# Maxwell viscoelasticity and the shear-wave gap

## Premises and conventions

Consider $N$ identical classical particles of mass $m$ in a periodic cell of volume $V$, with mass density $\rho=Nm/V$ and Hamiltonian

$$
H=\sum_i\frac{\mathbf p_i^2}{2m}+\sum_{i<j}u(r_{ij}). \tag{1}
$$

The pair potential $u$ is smooth and of short range. The separation $\mathbf r_i-\mathbf r_j$ has length $r_{ij}$ and components $x_{ij},y_{ij},z_{ij}$. Angular brackets denote the canonical average at temperature $T$, and $\beta=1/k_BT$.

The flow is directed along $x$ and varies along $z$. Its velocity is $v(z,t)$, and the shear strain $\gamma$ changes at the rate $\dot\gamma=\partial_z v$. The shear stress $\sigma$ is the $x$ component of the force per unit area that the fluid at larger $z$ exerts on the fluid at smaller $z$. Waves vary as $e^{ikz-i\omega t}$, so a mode that decays in time has $\operatorname{Im}\omega<0$. The wavenumber $k$ is real and positive unless stated otherwise.

The derivation rests on four premises.

1. **Equilibrium fluid.** The unperturbed state is homogeneous, isotropic and symmetric under reflection. Its mean shear stress vanishes whatever the shape of the cell, and the cell is large enough for its correlation functions to be independent of that shape.
2. **Linear response.** Strain, stress and flow velocity are kept to first order.
3. **Locality.** In a nonuniform flow, the stress at a point follows from the history of the strain rate at that point, with the same response function as in uniform shear.
4. **One relaxation time.** The equilibrium autocorrelation function of the shear stress decays as a single exponential.

The first two premises lead to the Green–Kubo relation. The fourth turns it into Maxwell's constitutive law, and the third allows that law to be applied to waves.

## The microscopic shear stress

The stress is identified from the conservation of momentum. The Fourier component of the transverse momentum density is

$$
g_k=\sum_i p_{ix}\,e^{-ikz_i}. \tag{2}
$$

Its time derivative has one part from the motion of the particles and one from the forces. Particle $j$ exerts on particle $i$ a force with $x$ component $-u'(r_{ij})\,x_{ij}/r_{ij}$, and $i$ exerts the opposite force on $j$. Collecting the two terms of each pair gives

$$
\dot g_k=ik\,S_k, \tag{3}
$$

$$
S_k=-\sum_i\frac{p_{ix}p_{iz}}{m}\,e^{-ikz_i}
+\sum_{i<j}u'(r_{ij})\,\frac{x_{ij}z_{ij}}{r_{ij}}\;
\frac{e^{-ikz_j}-e^{-ikz_i}}{ikz_{ij}} .
$$

Equation (3) is the Fourier transform of a local balance law, in which $S_k$ is the Fourier component of the stress. Averaged over a state with a weak transverse flow, it reads

$$
\rho\,\partial_t v=\partial_z\sigma . \tag{4}
$$

The density in (4) is constant, because a flow along $x$ that depends on $z$ has no divergence. As $k\to0$ the last fraction in $S_k$ tends to 1, and $S_k$ becomes

$$
S=-\sum_i\frac{p_{ix}p_{iz}}{m}+\sum_{i<j}u'(r_{ij})\,\frac{x_{ij}z_{ij}}{r_{ij}} . \tag{5}
$$

The uniform shear stress is the mean value of $S/V$. By premise 1, $\langle S\rangle=0$.

## The Green–Kubo relation

### Response to a step strain

Let the fluid be in equilibrium for $t<0$. At $t=0$ shear it, together with its cell, by a small strain $\gamma$ through the map

$$
x_i\to x_i+\gamma z_i,\qquad p_{iz}\to p_{iz}-\gamma p_{ix}, \tag{6}
$$

with all other coordinates and momenta unchanged. The change of the momenta makes the map canonical: the Poisson bracket of the new $x_i$ with the new $p_{iz}$ is $\gamma-\gamma=0$, and the other brackets keep their values. The map therefore preserves phase-space volume.

Write $X$ for a point of phase space and $M_\gamma X$ for its image. To first order, (6) changes the kinetic energy of particle $i$ by $-\gamma p_{ix}p_{iz}/m$ and the distance $r_{ij}$ by $\gamma x_{ij}z_{ij}/r_{ij}$. Comparison with (5) shows that

$$
H(M_\gamma X)=H(X)+\gamma S(X)+O(\gamma^2). \tag{7}
$$

The quantity that transports momentum is thus also the derivative of the energy with respect to strain.

Since phase-space volume is preserved, the probability density at $X$ just after the step equals the equilibrium density at the point $M_{-\gamma}X$ from which $X$ came. Using (7) with $-\gamma$ in place of $\gamma$,

$$
f(X,0^+)\propto e^{-\beta H(M_{-\gamma}X)},\qquad
f(X,0^+)=f_{\rm eq}(X)\,\bigl[1+\beta\gamma S(X)\bigr]+O(\gamma^2). \tag{8}
$$

The normalization needs no first-order correction, because $\langle S\rangle=0$. For $t>0$ the system evolves under $H$ in the deformed cell, and the initial point $X$ leads to the value $S(t)$. Averaging $S(t)/V$ over (8), and using premise 1 to drop the dependence on the shape of the cell, gives

$$
\sigma(t)=G(t)\,\gamma,\qquad
G(t)=\frac{\langle S(t)\,S(0)\rangle}{Vk_BT}. \tag{9}
$$

The relaxation modulus $G(t)$ is an equilibrium correlation function. Its initial value is the instantaneous shear modulus,

$$
G_\infty\equiv G(0)=\frac{\langle S^2\rangle}{Vk_BT}>0 . \tag{10}
$$

### Arbitrary strain history

A general history is a succession of small steps $\dot\gamma(s)\,ds$. In linear response their effects add. Because the equilibrium state is stationary, the effect of each step depends on the elapsed time $t-s$, so

$$
\sigma(t)=\int_{-\infty}^{t}G(t-s)\,\dot\gamma(s)\,ds . \tag{11}
$$

For a strain rate proportional to $e^{-i\omega t}$, the substitution $t'=t-s$ turns (11) into $\sigma=\eta(\omega)\dot\gamma$, with

$$
\eta(\omega)=\int_0^\infty G(t')\,e^{i\omega t'}\,dt' . \tag{12}
$$

The integral converges when $G$ is absolutely integrable. At $\omega=0$ the relation becomes Newton's law $\sigma=\eta\dot\gamma$, and the shear viscosity is given by the Green–Kubo formula

$$
\eta=\frac{1}{Vk_BT}\int_0^\infty\langle S(t)\,S(0)\rangle\,dt . \tag{13}
$$

## Exponential relaxation and Maxwell's law

Premise 4 states that

$$
G(t)=G_\infty\,e^{-t/\tau},\qquad t\ge0, \tag{14}
$$

with a relaxation time $\tau>0$. The integrand of (12) is then $G_\infty\exp[-(1/\tau-i\omega)t']$, and its integral is $G_\infty/(1/\tau-i\omega)$. Hence

$$
\boxed{\;\eta=G_\infty\tau,\qquad \eta(\omega)=\frac{\eta}{1-i\omega\tau}\;} \tag{15}
$$

The same response can be referred to the strain instead of its rate. Since $\dot\gamma=-i\omega\gamma$, the ratio of stress to strain is

$$
\frac{\sigma}{\gamma}=-i\omega\,\eta(\omega)
=G_\infty\,\frac{\omega^2\tau^2-i\omega\tau}{1+\omega^2\tau^2}. \tag{16}
$$

The real part is the elastic response, in phase with the strain. The imaginary part is the viscous response, in phase with the strain rate. The two have equal magnitude at $\omega\tau=1$. For $\omega\tau\ll1$ the ratio tends to $-i\omega\eta$, that of a Newtonian fluid, and for $\omega\tau\gg1$ it tends to $G_\infty$, that of an elastic solid.

To obtain the law in differential form, insert (14) in (11) and differentiate with respect to $t$. The upper limit contributes $G_\infty\dot\gamma(t)$, and the exponential contributes $-\sigma/\tau$:

$$
\partial_t\sigma+\frac{\sigma}{\tau}=G_\infty\dot\gamma . \tag{17}
$$

This is Maxwell's constitutive equation. In the form $\dot\gamma=\partial_t\sigma/G_\infty+\sigma/\eta$, it says that the strain rate is the sum of an elastic part and a viscous part.

## Transverse modes

### The dispersion relation

By premise 3, equation (17) holds at each point with $\dot\gamma=\partial_zv$. Together with (4) it forms a closed pair of equations,

$$
\rho\,\partial_tv=\partial_z\sigma,\qquad
\Bigl(\partial_t+\frac1\tau\Bigr)\sigma=G_\infty\,\partial_zv . \tag{18}
$$

Apply $\partial_t+1/\tau$ to the first equation and use the second to eliminate the stress. The result is

$$
\partial_t^2v+\frac1\tau\,\partial_tv=c^2\,\partial_z^2v,\qquad
c^2=\frac{G_\infty}{\rho}. \tag{19}
$$

For $v\propto e^{ikz-i\omega t}$ the three terms become $-\omega^2$, $-i\omega/\tau$ and $-c^2k^2$ times $v$. A nonzero solution therefore requires

$$
\boxed{\;\omega^2+\frac{i\omega}{\tau}=c^2k^2\;} \tag{20}
$$

Completing the square gives $(\omega+i/2\tau)^2=c^2k^2-1/4\tau^2$. The two roots are

$$
\omega_\pm=-\frac{i}{2\tau}\pm c\sqrt{k^2-k_g^2}, \tag{21}
$$

where

$$
\boxed{\;k_g=\frac{1}{2c\tau}=\frac{\sqrt{\rho G_\infty}}{2\eta}\;} \tag{22}
$$

The second form follows from $\tau=\eta/G_\infty$. The square root in (21) is real and nonzero if and only if $k>k_g$. Transverse modes therefore propagate, in the sense that $\operatorname{Re}\omega\ne0$, only for $k>k_g$. The interval $0<k\le k_g$ is the shear-wave gap.

### Inside the gap

For $k<k_g$ both roots are imaginary. Writing them as $-i\Gamma_s$ and $-i\Gamma_f$ defines a slow and a fast decay rate,

$$
\Gamma_{s}=\frac{1-\sqrt{1-k^2/k_g^2}}{2\tau},\qquad
\Gamma_{f}=\frac{1+\sqrt{1-k^2/k_g^2}}{2\tau}. \tag{23}
$$

Both are positive, with sum $1/\tau$ and product $c^2k^2$. For $k\ll k_g$ the square root is $1-k^2/2k_g^2+O(k^4)$. Since $1/k_g^2=4c^2\tau^2$,

$$
\Gamma_s=\nu k^2+O(k^4),\qquad
\Gamma_f=\frac1\tau-\nu k^2+O(k^4),\qquad
\nu=c^2\tau=\frac{\eta}{\rho}. \tag{24}
$$

The slow mode is the diffusion of transverse momentum with kinematic viscosity $\nu$. Its rate vanishes at $k=0$, as momentum conservation requires. The fast mode is the relaxation of the stress, whose rate stays finite at $k=0$. As $k$ increases the two rates approach each other, and at $k=k_g$ they meet at $1/2\tau$.

### Beyond the gap

For $k>k_g$ the roots are $\omega_\pm=\pm\Omega-i/2\tau$, with

$$
\Omega=c\sqrt{k^2-k_g^2}. \tag{25}
$$

They describe two waves running in opposite directions. The amplitude of each decays in the time $2\tau$, whatever the wavenumber. Just above the threshold the frequency rises as a square root, $\Omega\simeq c\sqrt{2k_g(k-k_g)}$. For $k\gg k_g$ the phase velocity $\Omega/k$ approaches $c$ from below, so $c$ is the speed of high-frequency shear waves.

The gap refers to free decay at real $k$. If the fluid is instead driven at a real frequency $\omega>0$, equation (20) is to be solved for a complex wavenumber. The wave that decays toward positive $z$ has

$$
k=\frac{\omega}{c}\sqrt{1+\frac{i}{\omega\tau}}, \tag{26}
$$

where the root with positive real part is taken. For $\omega\tau\gg1$, expansion of the root gives $k\simeq\omega/c+ik_g$. Thus $1/k_g=2c\tau$ is the distance over which the amplitude of a high-frequency shear wave falls by a factor $e$. The condition $k>k_g$ says that the reduced wavelength $1/k$ must be shorter than this distance.

## The transverse current correlation function

### Time dependence

The same modes govern the equilibrium fluctuations. Define

$$
C(k,t)=\frac{\langle g_k(t)\,g_k^*(0)\rangle}{Nmk_BT}. \tag{27}
$$

Momenta of different particles are uncorrelated and $\langle p_{ix}^2\rangle=mk_BT$, so $C(k,0)=1$.

To connect $C$ with (18), prepare the fluid at $t=0$ with the weak flow $v(z)=we^{ikz}+w^*e^{-ikz}$ and no previous strain. Shifting each Maxwell distribution by the local velocity multiplies $f_{\rm eq}$, to first order, by

$$
1+\beta\sum_ip_{ix}\,v(z_i)=1+\beta\,(w\,g_k^*+w^*g_k).
$$

Translational invariance makes $\langle g_k(t)g_k(0)\rangle$ vanish. The mean of $g_k(t)$ in the prepared state is therefore $Nm\,w\,C(k,t)$, and the amplitude of the flow is $wC(k,t)$. The initial mean stress is zero, because $S_k$ is even in the momenta and the perturbation is odd. By (3) the initial slope of $C$ is then zero, and (19) gives

$$
\ddot C+\frac{\dot C}{\tau}+c^2k^2C=0,\qquad C(k,0)=1,\qquad \dot C(k,0)=0 . \tag{28}
$$

This is the equation of a damped oscillator of natural frequency $ck$, which is critically damped at $k=k_g$. For $t\ge0$ its solution is

$$
C(k,t)=
\begin{cases}
\dfrac{\Gamma_fe^{-\Gamma_st}-\Gamma_se^{-\Gamma_ft}}{\Gamma_f-\Gamma_s}, & k<k_g,\\[2ex]
e^{-t/2\tau}\Bigl(1+\dfrac{t}{2\tau}\Bigr), & k=k_g,\\[2ex]
e^{-t/2\tau}\Bigl(\cos\Omega t+\dfrac{\sin\Omega t}{2\Omega\tau}\Bigr), & k>k_g .
\end{cases} \tag{29}
$$

The first expression is positive at all times, since $\Gamma_f>\Gamma_s$ and $e^{-\Gamma_st}\ge e^{-\Gamma_ft}$. The second is also positive, while the third oscillates about zero. The correlation function therefore changes sign if and only if $k$ lies beyond the gap.

### Spectrum

Let $\tilde C=\int_0^\infty C\,e^{i\omega t}dt$. Integration by parts with the initial values in (28) shows that $\dot C$ transforms into $-1-i\omega\tilde C$ and $\ddot C$ into $i\omega-\omega^2\tilde C$. Solving the transformed equation gives

$$
\tilde C(k,\omega)=\frac{1/\tau-i\omega}{c^2k^2-\omega^2-i\omega/\tau}
=\frac{1}{-i\omega+k^2\eta(\omega)/\rho}. \tag{30}
$$

Its poles are the roots (21). The function $C$ is real, and stationarity gives $C(k,-t)=C(k,t)^*$, so it is even in time. Its full Fourier transform is then $\hat C=2\operatorname{Re}\tilde C$, or

$$
\hat C(k,\omega)=\frac{2c^2k^2/\tau}{(\omega^2-c^2k^2)^2+\omega^2/\tau^2}. \tag{31}
$$

Inverting the transform at $t=0$ and using (28) gives two sum rules,

$$
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\hat C=1,\qquad
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\omega^2\hat C=-\ddot C(k,0)=c^2k^2 . \tag{32}
$$

The second moment also follows directly from the conservation law (3), which gives it as $k^2\langle|S_k|^2\rangle/Nmk_BT$. For small $k$, equation (10) reduces this to $k^2G_\infty/\rho$, in agreement with (32).

The numerator of (31) does not depend on frequency, so the spectrum is largest where the denominator is smallest. As a function of $\omega^2$ the denominator is a parabola with derivative $2(\omega^2-c^2k^2)+1/\tau^2$. This vanishes at $\omega=\pm\omega_p$, where

$$
\omega_p^2=c^2k^2-\frac{1}{2\tau^2}=c^2\bigl(k^2-2k_g^2\bigr)=\Omega^2-\frac{1}{4\tau^2}. \tag{33}
$$

Peaks at nonzero frequency exist if and only if $k>\sqrt2\,k_g$, that is, when $\Omega$ exceeds the damping rate $1/2\tau$. For $k_g<k\le\sqrt2\,k_g$ the modes propagate, yet the spectrum has a single maximum at $\omega=0$. The threshold for a spectral peak is thus larger than the threshold for propagation by the factor $\sqrt2$.

## Illustration: a gallium-like liquid in the geometry of inelastic X-ray scattering

Take a model liquid metal whose atoms have the mass of gallium, 69.723 amu. Assume a number density of 50 nm$^{-3}$, an instantaneous shear modulus of 10 GPa and a relaxation time of 0.2 ps. These three values are assumed parameters, and premises 3 and 4 are taken to hold at all wavenumbers considered. The results are those of the model and are not measured properties of gallium.

The mass density is 5.79 g/cm³. Equations (15), (19) and (22) give

- a viscosity $\eta$ of 0.00200 Pa s,
- a shear-wave speed $c$ of 1.31 km/s,
- a gap wavenumber $k_g$ of 1.90 nm$^{-1}$, corresponding to an attenuation length $1/k_g$ of 0.526 nm.

Beyond the gap the damping rate, expressed as an energy, is $\hbar/2\tau$, equal to 1.65 meV. The spectrum develops side peaks above $\sqrt2\,k_g$, which is 2.69 nm$^{-1}$.

Let photons of energy $E_0$, here 20 keV, be scattered through an angle $\theta$, transferring the energy $\hbar\omega$ and a momentum $\hbar k$ that defines the $z$ axis. For $\hbar\omega\ll E_0$ we set the outgoing photon wavenumber equal to the incoming one, $k_0=E_0/\hbar c_0$, where $c_0$ is the speed of light. The two wavevectors then form an isosceles triangle with the transfer, and

$$
k=2k_0\sin\frac{\theta}{2}. \tag{34}
$$

With $k_0$ equal to 101 nm$^{-1}$, the edge of the gap lies at a scattering angle of 1.08° and the onset of the side peaks at 1.52°.

We take the photons to scatter once from the density fluctuation $n_k=\sum_ie^{-ikz_i}$. The reflection $x\to-x$, $p_x\to-p_x$ leaves $H$ and $n_k$ unchanged and reverses $g_k$, so $\langle n_k(t)\,g_k^*(0)\rangle=0$. The transverse spectrum (31) is therefore not itself the X-ray line shape. The table locates the shear modes of the model in scattering angle and energy transfer, without assigning them a scattered intensity.

| $k$ (nm$^{-1}$) | $\theta$ (degrees) | $k/k_g$ | $\hbar\operatorname{Re}\omega_+$ (meV) | Maximum of $\hat C$ at $\hbar\omega$ (meV) |
|---|---|---|---|---|
| 1 | 0.565 | 0.526 | 0 | 0 |
| 2.5 | 1.41 | 1.31 | 1.40 | 0 |
| 4 | 2.26 | 2.10 | 3.04 | 2.56 |
| 6 | 3.39 | 3.15 | 4.92 | 4.64 |

The largest energy in the table is a fraction 2.5 × 10⁻⁷ of $E_0$, so the condition for (34) is met.

The first row lies inside the gap. A transverse current there decays without oscillation, with the two time constants $1/\Gamma_s$ and $1/\Gamma_f$ equal to 2.68 ps and 0.216 ps; the diffusive limit (24) gives 2.89 ps for the first of these. The second row lies between $k_g$ and $\sqrt2\,k_g$, where the modes propagate but the spectrum still has its maximum at zero energy. In the last two rows the shear waves produce side peaks, at energies below $\hbar\Omega$ as (33) requires.

The mode energy $\hbar\operatorname{Re}\omega_+$, plotted against $k$ for $c$ = 1.31 km/s and $\tau$ = 0.2 ps, stays at zero throughout the gap and rises as a square root beyond $k_g$ = 1.90 nm$^{-1}$. The maximum of $\hat C$ leaves zero energy only at $\sqrt2\,k_g$ = 2.69 nm$^{-1}$, where the mode energy crosses the horizontal line at the damping $\hbar/2\tau$ = 1.65 meV. At larger $k$ both curves approach the elastic limit $\hbar ck$ from below.

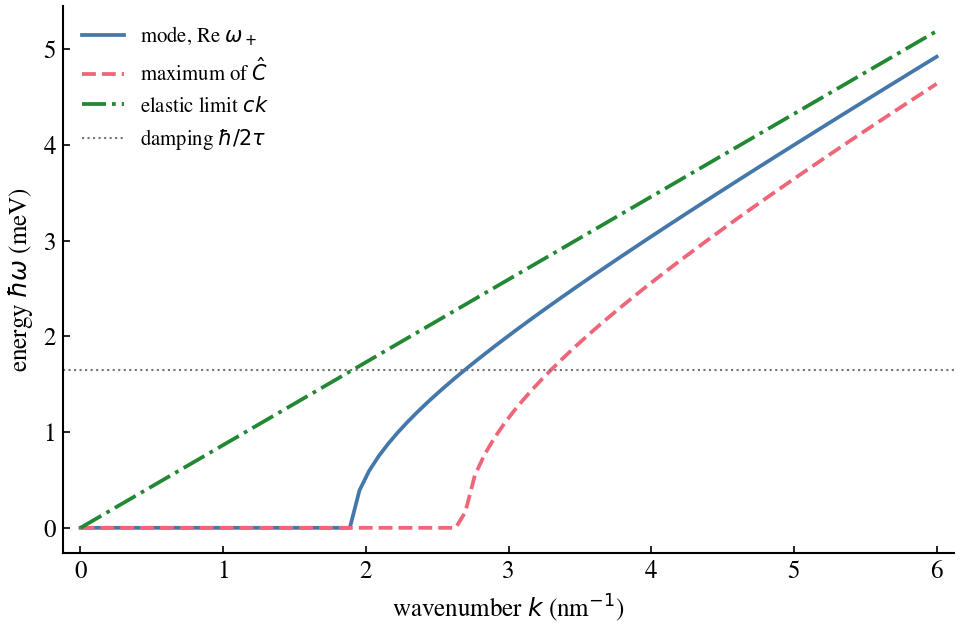

